# Carbon thickness from reflected and absorbed power

**Problem.** Two mirrors for extreme-ultraviolet light of wavelength 13.5 nm have the same reflectance $R$ when clean. They differ only in reflection phase: the standing wave in front of one has an electric-field node at the surface, and the other has an antinode there. Both then receive the same thin, uniform carbon film.

A distant detector gives $R$, measured before the carbon arrives. A separate signal, proportional to the power absorbed in the carbon alone, gives the ratio $Q$ of absorption at the antinode to absorption at the node.

The data sheet shows calculated ratios for idealised mirrors at normal incidence, with a rough typical refractive index for carbon. The black points, for 0.001 nm, represent the limit of vanishing thickness, since a real atomic layer is about 0.3 nm thick.

(a) Which rule connects $R$ to the ratio $Q_0$ for a vanishingly thin film?

(b) A carbon film gives $Q=100$ at the reflectance where the dash-dotted curve meets the grey horizontal line. Find its thickness $d$ without using the thickness in the legend.

(c) For which mirrors is $Q$ a good measure of thickness?

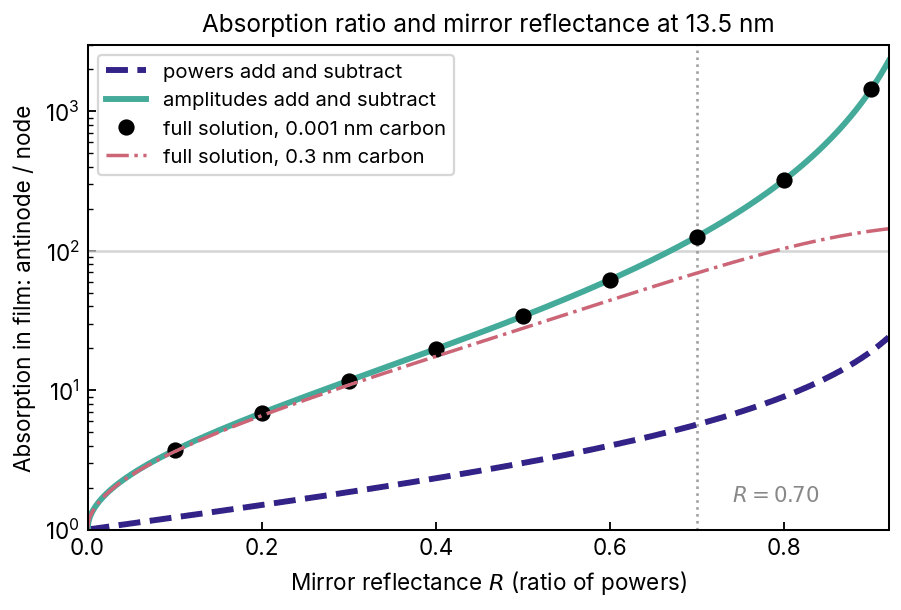

**Solution**

**(a)** The black points come from solving Maxwell's equations in the film, and they choose between the two rules. They lie on the teal curve, so the amplitudes must be combined before squaring. With the amplitude ratio $\rho=\sqrt R$,

$$Q_0=\left(\frac{1+\rho}{1-\rho}\right)^2 .$$

The detector records a power, but the film responds to the square of the total field at its own position.

**(b)** Start at the specified crossing and go straight up to the teal curve. The reflectance is unchanged, so this second height is the ratio the same mirrors would give with a vanishingly thin film. It is $Q_0\approx 300$.

The drop from 300 to 100 contains the thickness. At the node mirror, the surface field is $1-\rho$ in units of the incident amplitude. At height $s$ above the surface, a further part of size $ks(1+\rho)$ has appeared, where $k=2\pi/(13.5\ \mathrm{nm})=0.465\ \mathrm{nm}^{-1}$. The two parts are a quarter cycle apart, so their squares add. Averaging $s^2$ over the film gives $d^2/3$. Near the antinode the field hardly changes, and its square stays close to $(1+\rho)^2$. For a thin, weakly absorbing film, therefore,

$$\frac1Q\approx\frac1{Q_0}+\frac{(kd)^2}{3}.$$

Insert the two heights:

$$\frac{(kd)^2}{3}\approx\frac1{100}-\frac1{300}=0.0067,$$

$$kd\approx\sqrt{0.020}=0.14,\qquad d\approx\frac{0.14}{0.465\ \mathrm{nm}^{-1}}\approx0.30\ \mathrm{nm}.$$

Now compare with the legend. Two ratios of powers have given a length close to that of one atomic layer, although the wavelength is 45 times longer.

**(c)** Multiply the thickness relation by $Q_0$:

$$\frac{Q_0}{Q}\approx1+Q_0\frac{(kd)^2}{3}.$$

The second term tells how strongly the thickness shows itself in the ratio. At $R=0.2$, the black point is near 7, so the term is about $7\times0.0067\approx0.05$. The measurement would have to resolve a 5 percent change in $Q$ to tell this film from a vanishingly thin one. In the figure, the teal and dash-dotted curves almost merge there.

The film and the mirror contribute equally to $1/Q$ when the dash-dotted curve has fallen to half the height of the teal one. Look for this just to the right of the dotted vertical line. Farther right, the film's contribution is the larger.

For this film, the relation gives a ceiling of $Q\approx1/0.0067\approx150$ as $R$ approaches 1. The flattening at the right edge of the dash-dotted curve is the approach to that ceiling. The same ratio thus reports mainly on the mirror at low reflectance and mainly on the film at high reflectance.

**Condition for use.** The node must really lie at the mirror surface, the height from which $s$ is measured. If a phase error moves it down into the mirror, the whole film sits farther from the node, and $Q$ falls as it would for a thicker film. If the error moves the node up to the middle of the film, the carbon lies closer to it on average, and $Q$ rises as it would for a thinner film. A single measured ratio cannot separate such a shift from a change in thickness.